Elastic contrast between film and substrate: the first correction to the image force on a misfit dislocation

Statement

In a uniform isotropic half-space with shear modulus μ and Poisson ratio ν, a straight dislocation parallel to the free surface at depth h is attracted to the surface with the force per length

F = μb²(1 − ν cos²θ)/[4π(1 − ν)h],

where b is the magnitude of the Burgers vector and θ its angle to the line. The line energy therefore grows as ln h. For an edge dislocation, θ = π/2 and F = Mb²/(4πh), with M = μ/(1 − ν).

The assumption examined here is that film and substrate have the same elastic constants. Let the film (f) have thickness h and the substrate (s) fill the space below it, with an edge dislocation lying in their bonded interface and its Burgers vector in that plane. Let E be its self-energy per length, without the work done by the misfit strain, and let G = dE/dh, the line staying in the interface as h changes. In a uniform body G equals F. With unequal constants, to first order in their differences,

G = (1 + α) M_f b²/(4πh), α = (M_s − M_f)/(M_s + M_f).

The reference M_f b²/(4πh) treats the whole half-space as film material. A stiffer substrate, M_s > M_f, raises G.

Size for Cu on Ni

Both metals are modelled as isotropic, with Voigt averages μ = (C11 − C12 + 3C44)/5 and ν = (C11 + 2C12 − 2μ)/[2(C11 + 2C12 + μ)]. The compiled room-temperature constants listed by D. N. Blaschke give:

Cu: μ = 54.8 GPa, ν = 0.323, M = 81.0 GPa
Ni: μ = 93.2 GPa, ν = 0.285, M = 130 GPa

Hence α = 0.233: the first correction raises G by 23.3 %. For a film 5 nm thick and an assumed b of 0.25 nm, the uniform value is 0.0806 N/m and the correction adds 0.0188 N/m. In this model the higher orders, derived below, add a further 0.26 % of the uniform value.

Proof

1. Where the assumption enters. Take E as the strain energy outside a core of radius r₀, with the energy inside independent of h. Linear elasticity supplies no other length, so E depends on h/r₀ alone. Multiplying h by λ at fixed r₀ is thus equivalent to dividing r₀ by λ at fixed h. For r₀/h → 0 this adds the energy of a thin-core annulus, A ln λ, where A is the integral of r² times the near-core energy density over all angles. Therefore G = A/h. The uniform result uses one pair μ, ν at every angle; here the upper half of the annulus is film and the lower half substrate.

2. Near-core field. Use polar coordinates r, φ about the line, with 0 < φ < π in the film and −π < φ < 0 in the substrate. In medium j take

σ_rr = −S_j sin φ/r, σ_φφ = −T sin φ/r, σ_rφ = T cos φ/r.

These stresses satisfy equilibrium and compatibility, and the common T makes the interface traction continuous. In plane strain they give, up to rigid motion,

u_r = −P_j sin φ ln r + (N_j/2) φ cos φ,
u_φ = (Q_j − N_j/2) cos φ − P_j cos φ ln r − (N_j/2) φ sin φ,

P_j = [(1 − ν_j)S_j − ν_j T]/(2μ_j),
Q_j = [(1 − ν_j)T − ν_j S_j]/(2μ_j),
N_j = [2T + (1 − 2ν_j)(S_j + T)]/(2μ_j).

3. Matching. Zero net force on the core requires S_f + S_s = 2T. Continuity of the normal displacement requires P_f = P_s; the remaining constant offset is removed by a rigid shift. With the two sides joined at φ = 0, the tangential jump across φ = ±π gives b = (π/2)(N_f + N_s).

The first two conditions give S_f = (1 − 2β)T and S_s = (1 + 2β)T, where

β = [μ_s(1 − 2ν_f) − μ_f(1 − 2ν_s)]/{2[μ_s(1 − ν_f) + μ_f(1 − ν_s)]}.

The third then becomes b = πT(1/M_f + 1/M_s)(1 − β²), so

T = (M_f b/2π)(1 + α)/(1 − β²).

4. Energy. The annulus energy equals half the work of the tractions on its boundary. On the cut the traction T/r acts through the jump b. The contributions of the inner and outer circles cancel: their tractions scale as 1/r, and their displacements differ by a uniform translation, which does no work against zero net force. Thus A = bT/2 and

G = [M_f b²/(4πh)] (1 + α)/(1 − β²).

Equal constants give α = β = 0 and recover the uniform edge result. Both α and β are of first order in the differences of the constants, so β² is of second order and the first correction is the factor 1 + α.

The first-order and full curves almost coincide at the Cu-on-Ni ratio μ_s/μ_f = 1.70 and draw apart towards stiffer substrates, where the first-order factor falls below the full result. Both show G divided by the uniform value M_f b²/(4πh) as a function of μ_s/μ_f, with the Poisson ratios held at ν_f = 0.323 and ν_s = 0.285.

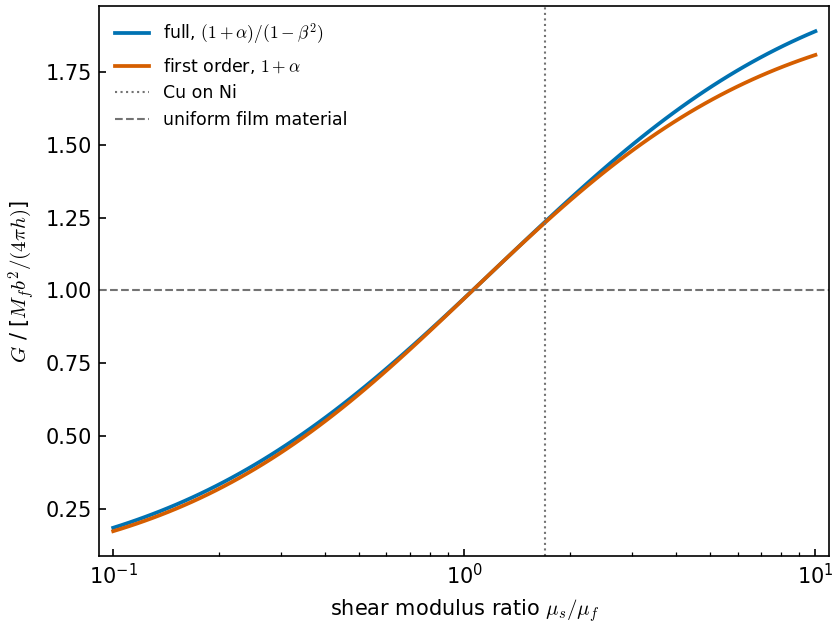

5. Consequence. Integration gives E = (1 + α)[M_f b²/(4π)] ln h + constant to the same order. The contrast changes the coefficient of the logarithm and leaves the logarithmic form intact.

Premises: linear isotropic elasticity, a flat traction-free surface, a bonded interface, an isolated straight edge dislocation with its Burgers vector in the interface, and r₀/h → 0.